THE CARTESIAN GRADIENT OF A DIHEDRAL ANGLE, APPLIED TO ECLIPSED ETHANE

Conventions

I take four atoms i, j, k, l, bonded in that order, at positions rᵢ, rⱼ, rₖ, rₗ in a right-handed Cartesian frame with unit vectors x̂, ŷ, ẑ. Angles are in radians unless marked as degrees. I define

F = rᵢ − rⱼ,  G = rⱼ − rₖ,  H = rₗ − rₖ,
A = F × G,  B = H × G.  (1)

The bond lengths are f = |F|, g = |G| and h = |H|, and A² means A·A. The vector A is normal to the plane ijk and B to the plane jkl; the unit normals are a = A/|A| and b = B/|B|. My premise throughout is A ≠ 0 and B ≠ 0: no bond has zero length, and neither i, j, k nor j, k, l lie on a line.

The symbol ∇ₛ is the gradient with respect to the position of atom s, with the other atoms held fixed. A torsion term of a force field is a differentiable function U(φ) of the dihedral angle φ, and the force it puts on atom s is

Qₛ = −U′(φ) ∇ₛφ.  (2)

So I need the four vectors ∇ₛφ. My tools are the cyclic symmetry of the scalar triple product and the identity

u₁ × (u₂ × u₃) = u₂ (u₁·u₃) − u₃ (u₁·u₂).  (3)

Problem 1. A signed angle

Let

X = A·B,  Y = (B × A)·G/g.  (4)

Show that

cos φ = X/(|A||B|),  sin φ = Y/(|A||B|)  (5)

define an angle, find its geometrical meaning, and decide whether it is a smooth function of the positions when the four atoms lie in a plane.

Solution. Translations and proper rotations leave X and Y unchanged, so I may choose the frame. I put j at the origin and k on the positive z axis, which makes G = −g ẑ. For an azimuth α I introduce the radial and tangential unit vectors

e(α) = (cos α, sin α, 0),  t(α) = (−sin α, cos α, 0).

In cylindrical coordinates the outer bonds are

F = ρ₁ e(α) + z₁ ẑ,  H = ρ₂ e(β) + z₂ ẑ,

where ρ₁ and ρ₂ are the distances of i and l from the axis. Since e × ẑ = −t,

A = gρ₁ t(α),  B = gρ₂ t(β).  (6)

Now t(α)·t(β) = cos(β − α) and t(β) × t(α) = −sin(β − α) ẑ, so

X = g²ρ₁ρ₂ cos(β − α),  Y = g²ρ₁ρ₂ sin(β − α).

Hence X² + Y² = A²B², the two equations (5) are consistent, and

φ = β − α  (modulo 2π).  (7)

This fixes the sign convention. Looking from j towards k, I turn the near bond clockwise through φ to make it cover the far bond. The planar cis arrangement has φ = 0 and the planar trans arrangement has φ = π.

A shorter form of Y follows from (3) and B·G = 0. I get B × A = B × (F × G) = −(B·F) G, and B·F = −A·H because the two triple products differ by one exchange of factors. Therefore

Y = g A·H.  (8)

The point (X, Y) depends smoothly on the positions, and under my premise it stays away from the origin. Its polar angle φ is then locally smooth, with

dφ = (X dY − Y dX)/(X² + Y²).

This includes the planar arrangements, where Y = 0 and X ≠ 0. Reporting φ in the interval −π < φ ≤ π introduces a jump of 2π at the trans arrangement; when I differentiate, I follow a continuous branch through it.

Problem 2. The zero hidden in the cosine

Obtain ∂φ/∂F by differentiating w = cos φ = a·b at fixed G and H. Show that the resulting quotient is 0/0 for planar arrangements, and cancel the common factor.

Solution. A change dF gives dA = dF × G and leaves B alone. The unit normal changes by the part of dA perpendicular to a, divided by the length of A:

da = [dA − a (a·dA)]/|A|.

Thus dw = b·da = (b − w a)·(dF × G)/|A|. Cycling the triple product to bring dF to the front,

∂w/∂F = G × (b − w a)/|A|.  (9)

With dw = −sin φ dφ, I find for sin φ ≠ 0

∂φ/∂F = −G × (b − w a)/(|A| sin φ).  (10)

At φ = 0 I have b = a and w = 1; at φ = π I have b = −a and w = −1. In both cases numerator and denominator vanish, and (10) cannot be evaluated as it stands.

To expose the common factor I expand b in the orthonormal pair a and a × G/g, which spans the plane perpendicular to G. In the frame of Problem 1, a = t(α) and a × G/g = −e(α), while t(β) = t(α) cos φ − e(α) sin φ. So

b − w a = (a × G/g) sin φ.

By (3) and a·G = 0, G × (a × G) = g² a. Equation (9) becomes

∂w/∂F = (g A/A²) sin φ,

and the sine cancels from (10):

∂φ/∂F = −g A/A².  (11)

I derived this for sin φ ≠ 0. Both sides are continuous at the planar arrangements, the left side by Problem 1, so it holds there too.

The cancellation matters for any term with U′(0) ≠ 0. A function of w is even in φ, so such a term cannot be rewritten as a function of w near φ = 0. Splitting its derivative as (−U′/sin φ) ∂w/∂F produces one factor that diverges and one that vanishes as φ → 0, although their product has a finite limit.

Problem 3. The two end atoms

Find ∇ᵢφ and ∇ₗφ directly from (7), without dividing by sin φ at any stage.

Solution. Moving i or l leaves the axis through j and k in place, so the cylindrical frame stays fixed. A displacement drᵢ changes the azimuth of i by

dα = t(α)·drᵢ/ρ₁,

since its radial and axial parts leave the azimuth unchanged. In the same way dβ = t(β)·drₗ/ρ₂. From φ = β − α,

∇ᵢφ = −t(α)/ρ₁,  ∇ₗφ = t(β)/ρ₂.

I remove the frame with (6), which gives t(α)/ρ₁ = g A/A² and t(β)/ρ₂ = g B/B². The position rᵢ enters F and neither of the other two bond vectors, so ∇ᵢφ = ∂φ/∂F, and I recover (11). Likewise rₗ enters through H, and

∂φ/∂H = g B/B².  (12)

Each end-atom gradient is normal to that atom's own plane, and its length is the reciprocal of the atom's distance from the axis. In particular, both gradients are perpendicular to G, which I use next.

Problem 4. The central bond

Find ∂φ/∂G at fixed F and H from the invariances of φ.

Solution. A change of G can tilt the axis, so the fixed frame of Problem 3 no longer serves. I determine the components along and across G separately.

First I stretch G to λG with λ > 0. Then A and B are each multiplied by λ, both X and Y are multiplied by λ², and φ is unchanged. Differentiating at λ = 1,

G·∂φ/∂G = 0.  (13)

Next I rotate all three bond vectors through a small rotation vector ε, so that dF = ε × F, dG = ε × G and dH = ε × H. The angle is again unchanged. Cycling each triple product to bring ε to the front, and using that ε is arbitrary,

F × ∂φ/∂F + G × ∂φ/∂G + H × ∂φ/∂H = 0.  (14)

To solve for ∂φ/∂G I take the cross product of G with (14) and apply (3) term by term. All three derivatives are perpendicular to G, by (11), (12) and (13), so

G × (F × ∂φ/∂F) = −(F·G) ∂φ/∂F,
G × (G × ∂φ/∂G) = −g² ∂φ/∂G,
G × (H × ∂φ/∂H) = −(H·G) ∂φ/∂H.

These add to zero, which gives

∂φ/∂G = −[(F·G) ∂φ/∂F + (H·G) ∂φ/∂H]/g².

Inserting (11) and (12),

∂φ/∂G = (F·G) A/(A² g) − (H·G) B/(B² g).  (15)

Problem 5. The four Cartesian gradients

Assemble ∇ₛφ for all four atoms, and show that the forces (2) have zero sum and zero total torque.

Solution. From (1), rⱼ enters F with a minus sign and G with a plus sign, while rₖ enters both G and H with a minus sign. The chain rule gives

∇ⱼφ = −∂φ/∂F + ∂φ/∂G,  ∇ₖφ = −∂φ/∂G − ∂φ/∂H.

With (11), (12) and (15) I arrive at the Blondel–Karplus formulas:

∇ᵢφ = −g A/A²,
∇ⱼφ = g A/A² + (F·G) A/(A² g) − (H·G) B/(B² g),
∇ₖφ = −g B/B² − (F·G) A/(A² g) + (H·G) B/(B² g),
∇ₗφ = g B/B².  (16)

They hold whenever A ≠ 0 and B ≠ 0, with the sign of φ fixed by (4) and (5). The denominators contain A², B² and g, and no sin φ.

In the sum of the four lines every term meets its negative. The net force is therefore zero, and I may equally compute the third line as

∇ₖφ = −∇ᵢφ − ∇ⱼφ − ∇ₗφ.

For the torque about any origin I collect the coefficients of the three derivatives:

Σₛ rₛ × ∇ₛφ = (rᵢ − rⱼ) × ∂φ/∂F + (rⱼ − rₖ) × ∂φ/∂G + (rₗ − rₖ) × ∂φ/∂H.

This is the left side of (14), so it vanishes. Multiplying by −U′(φ) shows that a torsion term exerts no net torque, whatever the form of U.

Problem 6. Planar and collinear arrangements

Let θ₁ be the bond angle ijk and θ₂ the bond angle jkl. Rewrite (16) with these angles, evaluate it at φ = 0 and φ = π, and find where it diverges at fixed, nonzero bond lengths.

Solution. The angle θ₁ lies between F and −G, and θ₂ lies between H and G. Hence

F·G = −fg cos θ₁,  |A| = fg sin θ₁,  ρ₁ = f sin θ₁,
H·G = hg cos θ₂,  |B| = hg sin θ₂,  ρ₂ = h sin θ₂.

Equation (15) turns into ∂φ/∂G = −(a cot θ₁ + b cot θ₂)/g, and (16) into

∇ᵢφ = −a/ρ₁,
∇ⱼφ = a/ρ₁ − (a cot θ₁ + b cot θ₂)/g,
∇ₖφ = −b/ρ₂ + (a cot θ₁ + b cot θ₂)/g,
∇ₗφ = b/ρ₂.  (17)

The dihedral angle now enters through the relative direction of two unit vectors. At φ = 0 I set b = a, so that ∇ₗφ = a/ρ₂ and

∇ⱼφ = [1/ρ₁ − (cot θ₁ + cot θ₂)/g] a,
∇ₖφ = [−1/ρ₂ + (cot θ₁ + cot θ₂)/g] a.

At φ = π I set b = −a, so that ∇ₗφ = −a/ρ₂ and

∇ⱼφ = [1/ρ₁ − (cot θ₁ − cot θ₂)/g] a,
∇ₖφ = [1/ρ₂ + (cot θ₁ − cot θ₂)/g] a.

In both cases all four gradients are finite and normal to the plane of the atoms. For general φ the triangle inequality gives

|∇ⱼφ| ≤ 1/ρ₁ + (|cot θ₁| + |cot θ₂|)/g,

and the same bound with ρ₂ in place of ρ₁ holds for atom k. These bounds do not contain φ. At fixed bond lengths the gradients therefore stay bounded as long as sin θ₁ and sin θ₂ stay away from zero.

Conversely, |∇ᵢφ| = 1/(f sin θ₁) diverges as i, j, k become collinear, and |∇ₗφ| = 1/(h sin θ₂) diverges as j, k, l do. No rearrangement of the formulas can remove this. If I carry atom i once round the axis on a circle of radius ρ₁, the angle changes by 2π along a path of length 2πρ₁, so its mean slope along the path has magnitude 1/ρ₁. On the axis the azimuth is undefined. The force on i has magnitude |U′(φ)|/ρ₁, and it diverges if collinearity is approached at a fixed φ with U′(φ) ≠ 0.

Problem 7. The gradients in eclipsed ethane

I model ethane with assumed parameters: a carbon–carbon distance g = 1.5 Å, a carbon–hydrogen distance f = h = 1.1 Å, and a hydrogen–carbon–carbon angle θ = 110°. Each methyl group has threefold symmetry about the central bond. All numbers below belong to this model. Find the gradients of the nine hydrogen–carbon–carbon–hydrogen dihedral angles in the eclipsed conformation.

Solution. The carbons are j, at the origin, and k, at g ẑ. Each hydrogen lies at a distance ρ from the axis and an axial distance d beyond its carbon, with

ρ = f sin θ = 1.03 Å,  d = −f cos θ = 0.376 Å.

I label the hydrogens on j by m = 0, 1, 2 and those on k by n = 0, 1, 2. Their positions are

ρ e(αₘ) − d ẑ  and  ρ e(βₙ) + (g + d) ẑ,

where eclipsing means αₘ = 2πm/3 and βₙ = 2πn/3. By (7) the dihedral angles are φₘₙ = 2π(n − m)/3. Modulo 2π, three of them are 0, three are 2π/3 and three are −2π/3. The quotient (10) is thus 0/0 for three of the nine.

In (17) I put a = t(αₘ) and b = t(βₙ), and abbreviate

q = −(cot θ)/g = d/(ρg) = 0.243 Å⁻¹,
p = 1/ρ + q = 1.21 Å⁻¹.

With i standing for hydrogen m and l for hydrogen n,

∇ᵢφₘₙ = −t(αₘ)/ρ,
∇ⱼφₘₙ = p t(αₘ) + q t(βₙ),
∇ₖφₘₙ = −q t(αₘ) − p t(βₙ),
∇ₗφₘₙ = t(βₙ)/ρ.  (18)

The other four hydrogens do not enter φₘₙ. On each of the two participating hydrogens the gradient has length 1/ρ, and on each carbon it has length √(p² + q² + 2pq cos φₘₙ).

For the eclipsed pair m = n = 0, the four atoms lie in the xz plane and both tangential vectors equal ŷ. Since p + q = (g + 2d)/(ρg),

∇ᵢφ = −∇ₗφ = −ŷ/ρ = −0.967 ŷ Å⁻¹,
∇ⱼφ = −∇ₖφ = (g + 2d) ŷ/(ρg) = 1.45 ŷ Å⁻¹.  (19)

The other two eclipsed pairs follow by rotating these vectors about z through ±2π/3. For the six angles ±2π/3, the gradient on each carbon has length √(p² + q² − pq) = 1.11 Å⁻¹.

Problem 8. A direct check on a carbon atom

Displace carbon j by δ ŷ, holding all other atoms fixed. Find φ₀₀ as a function of δ from its definition, and compare its slope at δ = 0 with (19).

Solution. I keep g for the undisplaced carbon–carbon distance. The bond vectors become

F = (ρ, −δ, −d),  G = (0, δ, −g),  H = (ρ, 0, d),

so that |G| = √(g² + δ²), and the normals are

A = ((g + d)δ, ρg, ρδ),  B = (−dδ, ρg, ρδ).

Then A·H = ρδ(g + 2d). Using X = A·B and, from (8), Y = |G| A·H,

tan φ₀₀ = ρδ(g + 2d) √(g² + δ²) / [ρ²(g² + δ²) − d(g + d)δ²].  (20)

For small δ the denominator is positive, so φ₀₀ is the principal arctangent of the right side. To first order,

φ₀₀ = δ (g + 2d)/(ρg),

which is the slope in (19). For a finite step δ = 0.01 Å, equation (20) gives φ₀₀/δ = 1.45264 Å⁻¹, against the derivative 1.45273 Å⁻¹.

The same displacement shows what the cosine loses. Here X, A² and B² are all even in δ, so w is even and arccos w = |φ₀₀| has a corner at δ = 0. A symmetric difference of arccos w returns zero for any small step. The signed angle passes through zero with the finite slope just found.

I compare the signed angle φ₀₀ from (20) with arccos w and with the first-order result δ(g + 2d)/(ρg), plotting all three against δ at fixed g = 1.5 Å, ρ = 1.03 Å and d = 0.376 Å. The signed angle runs smoothly through the eclipsed geometry, where it is tangent to the straight line of slope 1.45 Å⁻¹, and it grows more slowly than the line at larger |δ|. The curve of arccos w coincides with φ₀₀ for δ > 0 but equals −φ₀₀ for δ < 0, so its slope jumps in sign at the planar arrangement.

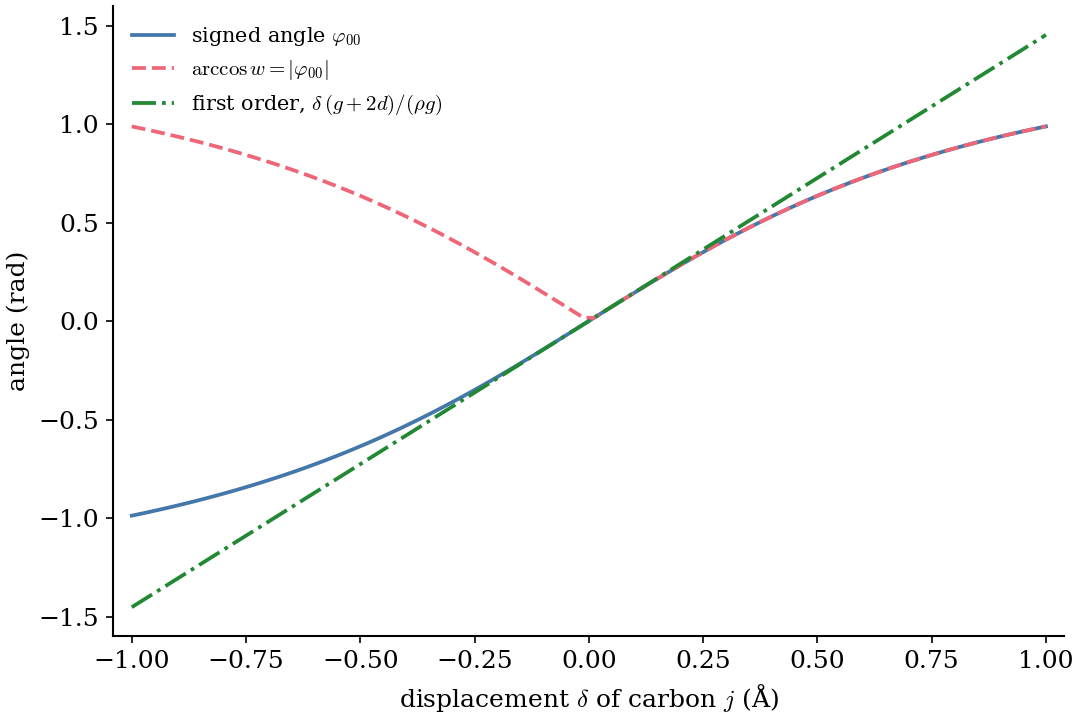

Problem 9. Forces at the eclipsed geometry

I give the model the torsion energy

U₃ = (V/18) Σₘₙ (1 + cos 3φₘₙ),  (21)

with an assumed V = 0.12 eV and the sum running over all nine angles. Find the forces from U₃ in the eclipsed conformation. Then add a restraint W = κ(φ₀₀ − φ*)²/2 on the branch −π < φ₀₀ < π, with target φ* = π/3 and an assumed stiffness κ = 1 eV per square radian, and find the forces it produces.

Solution. If I twist one methyl group rigidly against the other through χ, the angles become φₘₙ = χ + 2π(n − m)/3. All nine cosines in (21) are then equal, and

U₃ = (V/2)(1 + cos 3χ).

So V is the energy of the eclipsed conformation, χ = 0, above the staggered one, χ = π/3.

Each term of (21) has the derivative −(V/6) sin 3φₘₙ, which vanishes at 0 and at ±2π/3. By (2), each force is this zero times a finite vector from (18). All forces from U₃ vanish, and the eclipsed geometry is a stationary point of U₃ with respect to every Cartesian coordinate.

The restraint has W′(0) = −κφ*, which is not zero, so it is a term of the kind singled out in Problem 2. Equation (2) gives Qₛ = κφ* ∇ₛφ₀₀, with κφ* = 1.05 eV. From (19),

Qᵢ = −1.01 ŷ eV/Å,
Qⱼ = +1.52 ŷ eV/Å,
Qₖ = −1.52 ŷ eV/Å,
Qₗ = +1.01 ŷ eV/Å.

The forces sum to zero. The carbons lie on the z axis and contribute no torque about it. The two hydrogens have lever arm ρ, so the torque about z is −κφ* on the first methyl group and +κφ* on the second. These torques act to lower α₀ and raise β₀, driving φ₀₀ towards the target.

The torque about x explains the size of the carbon forces. The two hydrogen forces form a couple with axial separation g + 2d, and the two carbon forces form an opposing couple with separation g. Zero total torque requires

|Qⱼ| g = |Qᵢ| (g + 2d).

This agrees with (19): each carbon feels a force larger than that on a hydrogen by the factor 1 + 2d/g = 1.50.

Problem 10. The unstable twist of eclipsed ethane

Remove the restraint. Add to U₃ harmonic terms in the bond lengths and bond angles, each with its minimum at the geometry of Problem 7. Treat the nuclei as classical particles, with hydrogen mass μ = 1.008 amu and carbon mass 12 amu. Use the gradients (18) to show that the counter-rotation of the methyl groups is a normal mode, and find its frequency.

Solution. Every term of the energy is a function E(ξ) of one internal coordinate ξ. With ∇ now the gradient in all 24 Cartesian coordinates, the term contributes

E″ (∇ξ)(∇ξ)ᵀ + E′ ∇∇ᵀξ

to the Hessian matrix K. At the eclipsed geometry E′ = 0 for every term, and the second derivatives of the dihedral angles are finite by the smoothness shown in Problem 1. The geometry is therefore stationary, and first derivatives of the internal coordinates suffice to build K. Each torsion term has E″ = −(V/2) cos 3φₘₙ = −V/2, so

K = K₀ − (V/2) Σₘₙ (∇φₘₙ)(∇φₘₙ)ᵀ,  (22)

where K₀ collects the bond-length and bond-angle terms.

I define a displacement v with components −(ρ/2) t(αₘ) on hydrogen m, +(ρ/2) t(βₙ) on hydrogen n, and zero on the carbons. It is the rate of displacement when the two methyl groups turn rigidly about the axis through −χ/2 and +χ/2. This motion preserves all bond lengths and bond angles. Their gradients are thus orthogonal to v, and K₀v = 0 whatever their force constants. For each dihedral angle, (18) gives

∇φₘₙ·v = 1/2 + 1/2 = 1.

Hence Kv = −(V/2) Σₘₙ ∇φₘₙ, and it remains to add the nine gradients. Each hydrogen takes part in three angles, so the sum has components −3t(αₘ)/ρ on hydrogen m and +3t(βₙ)/ρ on hydrogen n. On carbon j it is

3p Σₘ t(αₘ) + 3q Σₙ t(βₙ) = 0,

because three coplanar unit vectors spaced by 2π/3 add to zero. The sum on carbon k vanishes for the same reason. Comparing with the components of v,

Σₘₙ ∇φₘₙ = (6/ρ²) v,  and so  Kv = −(3/ρ²)V v.

Let M be the diagonal mass matrix. The carbons are at rest in v, so Mv = μv. Thus v solves the normal-mode equation Kv = ω²Mv, with

ω² = −(3/ρ²)V/μ.  (23)

I can check the factor with the rigid twist of Problem 9. Six hydrogens, each moving at speed (ρ/2) dχ/dt, where t now denotes time, have the kinetic energy (I/2)(dχ/dt)² with

I = 3μρ²/2 = 1.62 amu Å².

The curvature of (V/2)(1 + cos 3χ) at χ = 0 is −(9/2)V. Dividing it by I reproduces (23).

Since ω² is negative, the frequency is imaginary. With c the speed of light, its magnitude as a wavenumber is

|ω|/(2πc) = 301 cm⁻¹.

In the linearised motion of this model, a small twist released from rest at the eclipsed conformation grows as cosh(|ω|t), with the time constant 1/|ω| = 17.6 fs. The carbon mass and the stretching and bending force constants do not enter this result.